# Finding the decomposition rate at the start of a pulse

Atomic layer deposition builds thin films, such as the hafnium oxide insulation in transistors, one gas pulse at a time. Ideally, the precursor gas reacts once with each free surface site and then stops, so thickness can be set by counting cycles. In a hot reactor the precursor may also decompose and leave extra film. Engineers want to know how much, but they usually measure only the total growth, as in panel (b). The rates in panel (a) stay hidden.

The curves here come from a model with chosen, round values. In all three cases the clean surface reaction alone gives 0.080 nm per cycle.

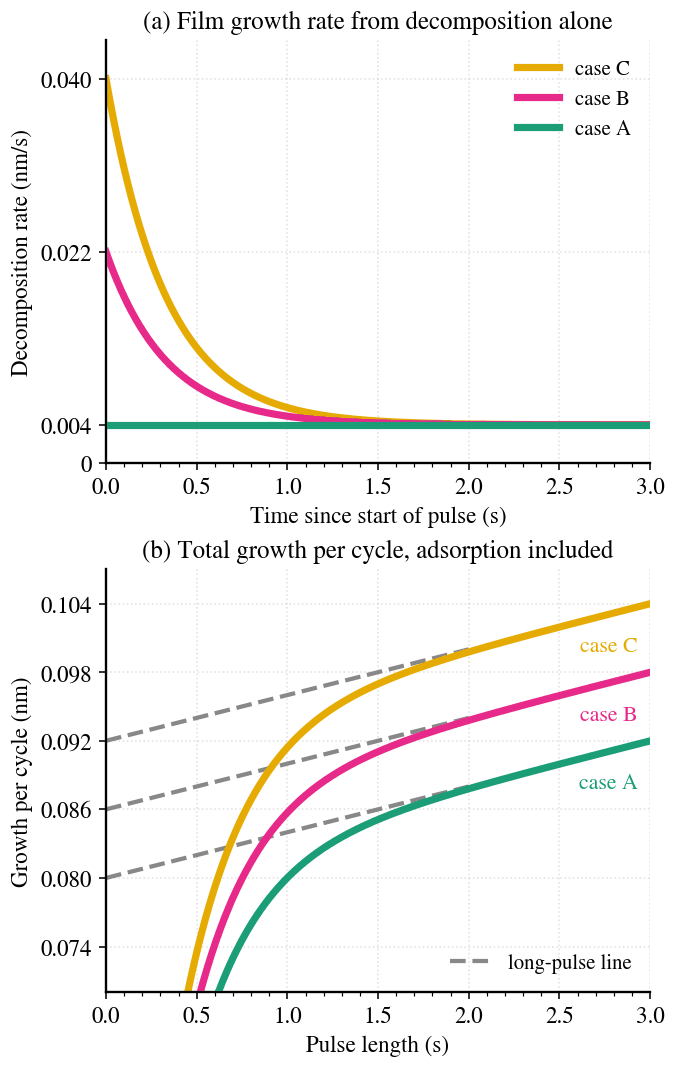

Start at the right of panel (b). The three curves rise in parallel, by 0.004 nm for each extra second. This slope is the decomposition rate once the surface is covered, and it is the same in every case. Any difference between the cases must come from earlier in the pulse.

Next, find how fast the surface fills. A pulse of zero length adds no film, so the teal curve starts 0.080 nm below its dashed line. At 1 s the gap is only 0.004 nm, twenty times smaller. In this model the gap shrinks as $e^{-kt}$, where $t$ is the pulse length and $k$ the filling rate, so

$$k=\frac{\ln 20}{1\ \mathrm{s}}\approx 3\ \mathrm{s^{-1}}.$$

Now follow the dashed lines back to the left axis. The magenta one arrives 0.006 nm above the teal one. That is film left by extra decomposition on sites that were still free. The extra rate dies away as the sites fill, so it adds as much film as its starting value would if it lasted for a time $1/k$. The starting value is therefore

$$0.006\ \mathrm{nm}\times 3\ \mathrm{s^{-1}}=0.018\ \mathrm{nm/s}.$$

Adding the steady 0.004 nm/s gives 0.022 nm/s, which is where the magenta curve begins in panel (a). Do the same for case C: take the height of its dashed line at the left axis, work out the starting rate, and check it against the yellow curve.

In a real reactor, the step that needs most care is the 0.080 nm. Without it, the magenta growth curve could equally belong to a clean reaction worth 0.086 nm per cycle with steady decomposition throughout. The two explanations give exactly the same curve, but they predict different results if decomposition is suppressed: over 100 cycles, 8.0 nm of film or 8.6 nm.

An independent value can come from a second growth curve at a lower temperature, provided that decomposition on free sites is known to be negligible there and the surface offers the same number of sites. A flat slope in that second curve is not enough proof, because the slope reports only on the covered surface.